\section*{Why a retained bleaching layer cannot divide a pitch}

\subsection*{Claim and premises}

I want to know whether a bleachable contrast layer, left on the resist through several exposures, can turn interleaved coarse patterns into a finer one. The claim I derive is that it cannot. The layer passes on a dose that depends on the total incident dose alone, through a strictly increasing function. Whatever line count the summed incident dose fails to offer, the resist below cannot receive.

The coordinate $x$ runs along the wafer and $z$ down through the layer, from $z=0$ at its upper face to $z=d$ at its lower face. My premises are these.

\begin{enumerate}
\item Light in each column $x$ travels straight down, without reflection, scattering or sideways spread. $I(x,z,t)$ is the intensity inside the layer, so the incident intensity is its value just below the upper face.
\item The layer is fully bleachable. Its absorption coefficient, in the natural-logarithm convention, is $AM$, where $A>0$ is the unbleached value and $M$ is the unbleached fraction. In Dill's form $AM+B$ this means $B=0$.
\item Bleaching is first order in intensity and in $M$, with rate constant $C>0$. It starts from $M=1$. Nothing restores, moves or removes the absorber during or between exposures.
\item All exposures use one wavelength, hence one $A$ and one $C$, and happen at separate times, so that their doses add.
\item The resist prints where the total dose leaving the layer exceeds a threshold $D_c>0$.
\end{enumerate}

Premises 1 to 3 give the pair of equations
\begin{equation}
\frac{\partial I}{\partial z}=-A\,M\,I,\qquad
\frac{\partial M}{\partial t}=-C\,I\,M .
\label{eq:dill}
\end{equation}

\subsection*{From intensities to doses}

I fix a column and drop $x$ for the moment. The dose that has passed depth $z$ by time $t$ is
\begin{equation}
D(z,t)=\int_0^t I(z,t')\,dt' .
\label{eq:dose}
\end{equation}
The second equation in \eqref{eq:dill} is linear in $M$ at fixed $z$. With $M=1$ at the start it integrates to
\begin{equation}
M(z,t)=e^{-C D(z,t)} .
\label{eq:M}
\end{equation}
Next I integrate the first equation in \eqref{eq:dill} over time and replace $IM$ by $-(1/C)\,\partial M/\partial t$:
\begin{equation}
\frac{\partial D}{\partial z}
=-A\int_0^t M I\,dt'
=\frac{A}{C}\int_0^t\frac{\partial M}{\partial t'}\,dt'
=-\frac{A}{C}\left(1-e^{-CD}\right).
\label{eq:ode}
\end{equation}
Time has dropped out of the right-hand side. At any chosen $t$, this is an ordinary differential equation in depth, and its one datum is the dose at the upper face. Pauses, intensity changes and the division into exposures can enter through that datum alone.

To solve it I set $u=e^{CD}-1$. Then
\begin{equation}
\frac{\partial u}{\partial z}
=C e^{CD}\frac{\partial D}{\partial z}
=-A e^{CD}\left(1-e^{-CD}\right)
=-A\,u ,
\end{equation}
so $u(d)=e^{-Ad}u(0)$. Writing $D_{\rm in}$ for the total dose at $z=0$, $D_{\rm out}$ for that at $z=d$, and $a=e^{-Ad}$, I get
\begin{equation}
D_{\rm out}=f(D_{\rm in}),\qquad
f(D)=\frac1C\ln\!\left[1+a\left(e^{CD}-1\right)\right].
\label{eq:f}
\end{equation}
This is the reciprocity law of the layer.

Two limits check it. For $CD\to0$, $f(D)/D\to a$, which is Beer's law for the unbleached layer. For $CD\to\infty$, $D-f(D)\to Ad/C$: once every absorber has been bleached, the layer takes no more dose.

\subsection*{Slope and curvature}

Differentiating \eqref{eq:f} gives
\begin{equation}
f'(D)=\frac{a\,e^{CD}}{1-a+a\,e^{CD}},\qquad
f''(D)=\frac{C\,a(1-a)\,e^{CD}}{\left(1-a+a\,e^{CD}\right)^2}.
\label{eq:slopes}
\end{equation}
Since $0<a<1$, both are positive. So $f$ is strictly increasing and strictly convex.

The slope has a direct meaning. A further increment of incident dose is transmitted in the ratio $dD_{\rm out}/dD_{\rm in}$, so $f'(D)$ is the transmittance of the layer after it has received the total dose $D$. If a first exposure brings $D_1$ and a second brings $D_2$, the resist receives in the second
\begin{equation}
\int_{D_1}^{D_1+D_2} f'(D)\,dD=f(D_1+D_2)-f(D_1).
\label{eq:second}
\end{equation}
The two received doses add up to $f(D_1+D_2)$. The layer does remember the first exposure, but the memory enters the second transmitted dose in just the way that makes the total independent of the split.

The layer also raises contrast. For a small relative modulation of the incident dose, the relative modulation of the output is larger by the factor
\begin{equation}
\gamma(D)=\frac{D f'(D)}{f(D)}>1 .
\label{eq:gain}
\end{equation}
The inequality follows from $f(0)=0$ and the rise of $f'$, because $f(D)=\int_0^D f'(D')\,dD'<D f'(D)$. This gain multiplies a modulation that is already in the sum. It supplies none where the sum is flat.

\subsection*{What cannot be recovered}

I now restore $x$. Let exposure $j$ deliver the dose $D_j(x)$, and let $D_{\rm in}(x)=\sum_j D_j(x)$. Because $f$ is strictly increasing and maps $[0,\infty)$ onto itself, it has an inverse, and
\begin{equation}
D_{\rm out}(x)>D_c
\iff
D_{\rm in}(x)>D^*,\qquad
D^*=\frac1C\ln\!\left[1+e^{Ad}\left(e^{CD_c}-1\right)\right].
\label{eq:threshold}
\end{equation}
The printed pattern is therefore the one that a bare resist with threshold $D^*$ would record from the same summed dose. 

The periods agree as well. For any shift $q$, $f(D_{\rm in}(x+q))=f(D_{\rm in}(x))$ holds if and only if $D_{\rm in}(x+q)=D_{\rm in}(x)$. Hence $D_{\rm out}$ and $D_{\rm in}$ have the same set of periods.

I have to be careful with the word pitch here, since a Fourier component is something else. Take $D_{\rm in}=\bar D+\delta\cos kx$ with small $\delta$. Expanding $f$ to second order and using $\cos^2kx=(1+\cos2kx)/2$, I find in $D_{\rm out}$ the term
\begin{equation}
\tfrac14\,\delta^2 f''(\bar D)\cos 2kx .
\label{eq:harmonic}
\end{equation}
So the output does contain a frequency that the sum lacks. Its shortest period is still $2\pi/k$, and it still has one maximum per period. The harmonic reshapes the profile of each line and leaves the number of lines alone.

\subsection*{The bound for a projection lens}

The same argument bounds the printed pitch for any number of exposures. I add the premise that each exposure is an image, periodic in $x$, formed with vacuum wavelength $\lambda$ through a numerical aperture ${\rm NA}$.

The image field from one source point is a sum of plane waves with lateral spatial frequencies between $-{\rm NA}/\lambda$ and ${\rm NA}/\lambda$. Intensity is a product of the field and its conjugate, so its frequencies are differences of these and do not exceed $2{\rm NA}/\lambda$ in magnitude. Adding the intensities of different source points, shifting the wafer, and adding exposures all preserve this limit.

Let $P$ be a common period of all the exposures. Then
\begin{equation}
D_{\rm in}(x)=\sum_{n=-N}^{N}c_n e^{2\pi i n x/P},\qquad
N\le\frac{2\,{\rm NA}\,P}{\lambda}.
\label{eq:band}
\end{equation}
By \eqref{eq:threshold}, line edges lie where $D_{\rm in}(x)-D^*=0$. With $w=e^{2\pi i x/P}$, the product $w^N(D_{\rm in}-D^*)$ is a polynomial in $w$ of degree at most $2N$. Unless it vanishes identically, in which case nothing prints, it has at most $2N$ roots counted with multiplicity.

Each line uses two edges, and a point where two lines touch is a root of multiplicity at least two. There are thus at most $N$ separate lines per period $P$. If lines are printed at all, their mean pitch $\bar p$ obeys
\begin{equation}
\bar p\ \ge\ \frac PN\ \ge\ \frac{\lambda}{2\,{\rm NA}} .
\label{eq:bound}
\end{equation}
For $N=0$ the dose is uniform, and there are no lines to count. Thus no number of exposures through the retained layer prints a mean pitch below $\lambda/(2{\rm NA})$.

\subsection*{Two interleaved gratings}

The simplest attempt at pitch division uses two sinusoidal exposures of pitch $p$, the second displaced by $p/2$. With mean dose $D_0$ each, modulation $0<m\le1$, and $\theta=2\pi x/p$,
\begin{equation}
D_1=D_0(1+m\cos\theta),\qquad
D_2=D_0(1-m\cos\theta),\qquad
D_1+D_2=2D_0 .
\label{eq:pair}
\end{equation}
The retained layer therefore delivers $f(2D_0)$ in every column. The resist prints everywhere or nowhere.

An error in the second dose does not help. If that dose is multiplied by $1+\varepsilon$, with $\varepsilon>-1$ and $\varepsilon\ne0$, the sum becomes
\begin{equation}
D_{\rm in}=D_0\left[2+\varepsilon-\varepsilon m\cos\theta\right].
\label{eq:error}
\end{equation}
This has one maximum per $p$. To first order in $\varepsilon$, the layer amplifies its relative modulation by $\gamma(2D_0)$, but the pitch that emerges is the old $p$, not $p/2$.

\subsection*{Which premise carries the result}

To see where the no-go comes from, I break premise 3. Suppose that between the two exposures the layer is replaced by a fresh, identical one, while the resist and its received dose stay unchanged. Each exposure now starts from $M=1$, and the resist receives
\begin{equation}
R(x)=f(D_1)+f(D_2)=h(m\cos\theta),\qquad
h(v)=f(D_0(1+v))+f(D_0(1-v)).
\label{eq:reset}
\end{equation}
The function $h$ is even. For $0<v\le m$ its slope is
\begin{equation}
h'(v)=D_0\left[f'(D_0(1+v))-f'(D_0(1-v))\right]>0 ,
\end{equation}
because $f'$ is strictly increasing. Hence $R$ rises with $|\cos\theta|$. It has maxima at $x=0$ and $x=p/2$, a minimum midway between them, and the period $p/2$.

The nonlinearity of $f$ is the same in both cases. What differs is the order of operations: the retained layer applies $f$ to the sum, while the renewed layer sums the values of $f$. Nonlinearity divides the pitch here when it acts on each exposure separately.

\subsection*{Numerical illustration}

I take a model diazonium-salt contrast layer at 436 nm with $Ad=$ 3. The remaining parameters are assumed: $C=$ 0.002 m$^2$/J, ${\rm NA}=$ 0.35, $p=$ 800 nm, $D_0=$ 1000 J/m$^2$, $m=$ 0.8 and $D_c=$ 400 J/m$^2$. The doses below are results of this model. For conversion, 10 J/m$^2$ is 1 mJ/cm$^2$.

The bound \eqref{eq:bound} is $\lambda/(2{\rm NA})=$ 623 nm. The lens can form each grating of pitch $p$, while the wanted pitch $p/2=$ 400 nm lies below the bound.

For the retained layer I use \eqref{eq:f} for the first received dose and \eqref{eq:second} for the second. For the renewed layer I use \eqref{eq:reset}. All doses are in J/m$^2$, each rounded separately.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $x=0$ & $x=p/4$ & $x=p/2$\\
\hline
Incident, first exposure & 1800 & 1000 & 200\\
Incident, second exposure & 200 & 1000 & 1800\\
Retained layer, first received & 509.8 & 138.1 & 12.1\\
Retained layer, second received & 140.0 & 511.8 & 637.8\\
Retained layer, total & 649.9 & 649.9 & 649.9\\
Renewed layer, total & 521.9 & 276.2 & 521.9\\
\hline
\end{tabular}
\end{center}

In the retained layer the two received doses differ from column to column, yet their total does not. The equivalent incident threshold from \eqref{eq:threshold} is $D^*=$ 1622 J/m$^2$. The summed incident dose $2D_0=$ 2000 J/m$^2$ exceeds it everywhere, so the whole field prints and no lines appear. The contrast gain at this dose is $\gamma=$ 2.28, and it acts on zero modulation.

With the renewed layer, the total dose has the modulation $(R_{\max}-R_{\min})/(R_{\max}+R_{\min})=$ 0.308. The threshold $D_c$ lies between its extremes, so lines print at the pitch 400 nm. With the layer retained, the same two exposures give the uniform dose 649.9 J/m$^2$ and no pitch at all.

Position $x$ runs over two grating pitches in the plot of the received dose, with $p=$ 800 nm, $D_0=$ 1000 J/m$^2$, $m=$ 0.8, $Ad=$ 3 and $C=$ 0.002 m$^2$/J held fixed. The first exposure alone has one maximum per $p$, while the total through the renewed layer has two and crosses $D_c$ on both sides of each. The total through the retained layer is a flat line above the threshold.

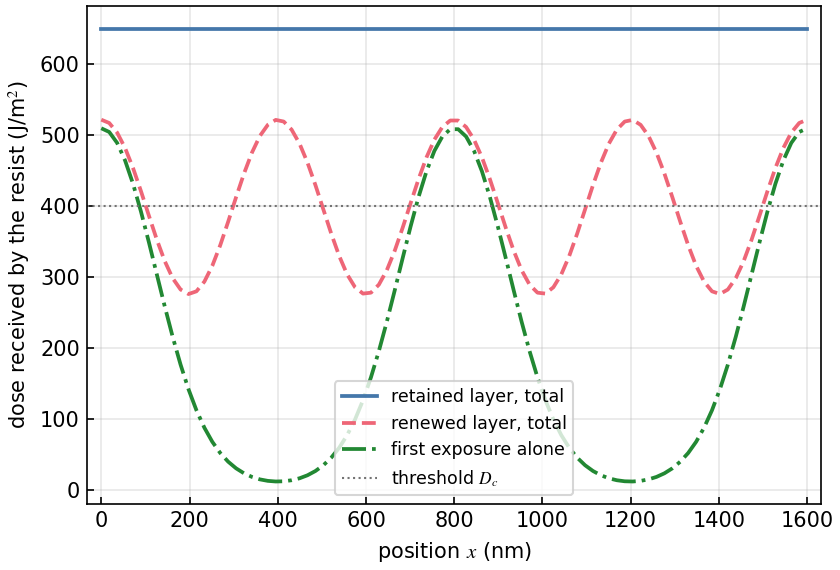

